The output ceiling of a silicon wire, inferred from three pulse readings

Lecturer: A silicon wire of length L = 1 cm carries picosecond pulses at 1550 nm. The readings below are made up for this exercise. Here x is the intensity at the pulse peak just inside the entrance, and u is the peak intensity just before the exit, both in W/µm².

Reading 1: x₁ = 2.00, u₁ = 1.15
Reading 2: x₂ = 20.0, u₂ = 6.44
Reading 3: x₃ = 80.0, u₃ = 10.4

Each u has an independent relative standard error r = 1 %, rounding included. Intensity means power divided by one effective mode area S. The input powers and L are taken as exact; S has a relative standard error of 4 %, independent of the readings. Find the linear loss coefficient α, the two-photon coefficient β and the upper bound on the output, with their errors. Fit readings 1 and 2, and keep reading 3 as a test.

Student: Why should there be an upper bound? If I put more in, more comes out.

Lecturer: The output can rise with the input and still be bounded. Start with the energy balance. One photon carries 0.800 eV, less than silicon's gap of 1.12 eV at 300 K (compiled value, Wing 2021). Two photons together carry 1.60 eV, more than the gap. Energy conservation therefore permits absorption in pairs, and its rate per unit length goes as I². The model is

dI/dz = −αI − βI², with constant α > 0 and β > 0.

It leaves out absorption by the generated carriers, dispersion and every reshaping of the pulse other than that caused by the two loss terms themselves. Under these premises each instant of the pulse, followed at the group velocity, obeys the equation separately.

Student: That's nonlinear. Do I have to integrate it numerically for every guess of α and β?

Lecturer: Use v = 1/I. Then dv/dz = −(1/I²) dI/dz = αv + β, which is linear. Its solution is

v(L) = v(0) exp(αL) + β[exp(αL) − 1]/α.

Multiply by x = 1/v(0) and write y = x/u for the inverse transmission:

y = A + Bx, with A = exp(αL) and B = β[exp(αL) − 1]/α.

With Leff = [1 − exp(−αL)]/α, the same result reads

u = x exp(−αL)/(1 + βxLeff).

Student: And the peak of the input pulse becomes the peak of the output pulse?

Lecturer: Yes, because u = x/(A + Bx) has the slope du/dx = A/(A + Bx)², which is positive. The bound follows from the same form:

u = (1/B) · Bx/(A + Bx) < 1/B.

The fraction after the dot tends to 1 as x grows without limit, so the output approaches

1/B = exp(−αL)/(βLeff)

and stays below it at every finite input.

Student: Then I'll get α from reading 1 alone. The input is weak there, so I set y₁ = exp(αL).

Lecturer: That drops Bx₁. Test it against the two-point line. The data give y₁ = 1.739 and y₂ = 3.106, so

B = (y₂ − y₁)/(x₂ − x₁) = 0.0759 µm²/W,
A = y₁ − Bx₁ = 1.587.

Inverting the definitions of A and B gives

α = ln A / L = 0.462 cm⁻¹,
β = B ln A / [L(A − 1)] = 5.97 × 10⁻¹² m/W.

Your shortcut gives α = 0.553 cm⁻¹, which is too high by 20 % of the fitted value.

Student: A line through two points fits perfectly whatever the errors are. How far can I trust it?

Lecturer: Carry the errors through to first order. Since y = x/u, a relative error r in u gives y the standard error σⱼ = r yⱼ. With D = x₂ − x₁, small shifts of the data produce

dA = (x₂ dy₁ − x₁ dy₂)/D,
dB = (dy₂ − dy₁)/D.

For α, dα = dA/(AL), and the independent errors add in quadrature:

σ(α) = √[(x₂σ₁)² + (x₁σ₂)²]/(DAL) = 0.012 cm⁻¹.

Student: For β I'd do the same with A and B: find their errors and add the contributions in quadrature.

Lecturer: A and B come from the same two readings, so their errors are correlated. Differentiate ln β first:

dβ/β = dB/B + k dA, with k = 1/(A ln A) − 1/(A − 1).

Now insert dA and dB, and collect the independent shifts:

dβ/β = [(kx₂ − 1/B) dy₁ + (1/B − kx₁) dy₂]/D.

These two terms may be added in quadrature:

σ(β)/β = √[(kx₂ − 1/B)²σ₁² + (1/B − kx₁)²σ₂²]/D = 3.1 %.

Your recipe would give 2.7 %.

Student: Why does mine come out smaller? A correlation could just as well have helped me.

Lecturer: Look at two signs. The covariance of A and B is −(x₂σ₁² + x₁σ₂²)/D², which is negative: a line tilted upward meets the axis lower down. The factor k is negative too. To see this, note that A ln A − (A − 1) vanishes at A = 1 and has the derivative ln A, so it is positive for A > 1. The cross term in the variance, 2k cov(A, B)/B, is therefore positive, and your recipe drops it.

Student: What about the upper bound? It contains both α and β, so it should be worse still.

Lecturer: It contains them in the combination 1/B, so the slope alone fixes it:

1/B = 13.2 W/µm²,

with the relative error √(σ₁² + σ₂²)/(DB) = 2.6 %. That is smaller than the relative error of β.

Student: But your largest measured output is 10.4 W/µm². You are claiming a plateau that nobody reached.

Lecturer: The plateau is an extrapolation within the model, and reading 3 tests the line on which it rests. At x₃ the line predicts y = 7.66, while the reading gives 7.69. The prediction is

[(x₂ − x₃)y₁ + (x₃ − x₁)y₂]/D,

so the difference between prediction and reading has the standard error

√{[(x₂ − x₃)σ₁/D]² + [(x₃ − x₁)σ₂/D]² + σ₃²} = 0.17.

The difference itself is 0.032, less than one standard error. Reading 3 is consistent with the line, and there the fitted output stands at 79 % of the bound.

The plot below shows the output u against the input x for L = 1 cm, with α = 0.462 cm⁻¹ and β = 5.97 × 10⁻¹² m/W from readings 1 and 2. The curve passes close to reading 3, which was not used in the fit. Beyond it the output still rises, but ever more slowly, and it stays below the bound 1/B.

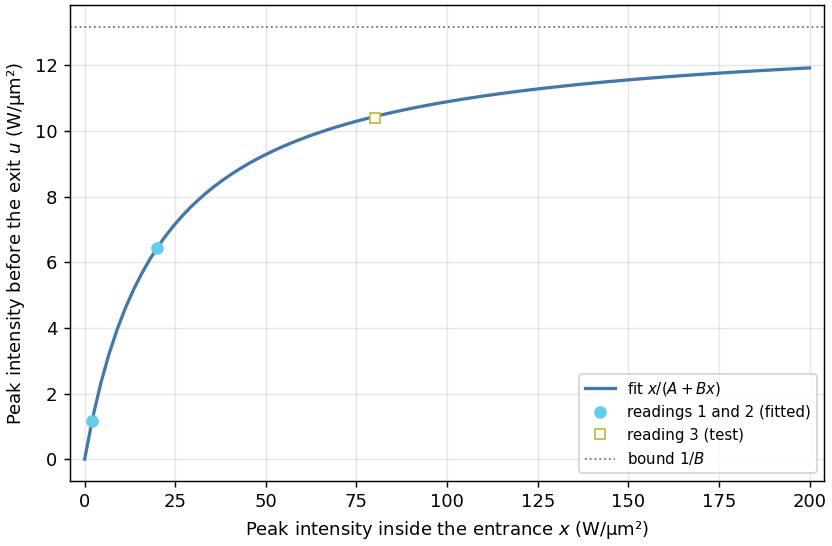

Student: You haven't used the error of the mode area. Does it spoil α?

Lecturer: No. y is a ratio of powers, so S cancels in it, and A and α stay put. In terms of the input power P = Sx, the line is y = A + (B/S)P. The powers fix B/S, hence B and β are proportional to S, and the bound 1/B is proportional to 1/S. To first order, the relative error of S enters both with its full size. It is independent of the reading errors, so it adds in quadrature:

α = 0.462 ± 0.012 cm⁻¹
β = 5.97 × 10⁻¹² m/W, relative standard error 5.0 %
1/B = 13.2 ± 0.63 W/µm²

Student: So if I want the bound as a power, I multiply by S, and the area error drops out?

Lecturer: Yes. The bound on the peak power is S/B, and the powers fix that ratio without any knowledge of S. Its relative error is the 2.6 % from the readings.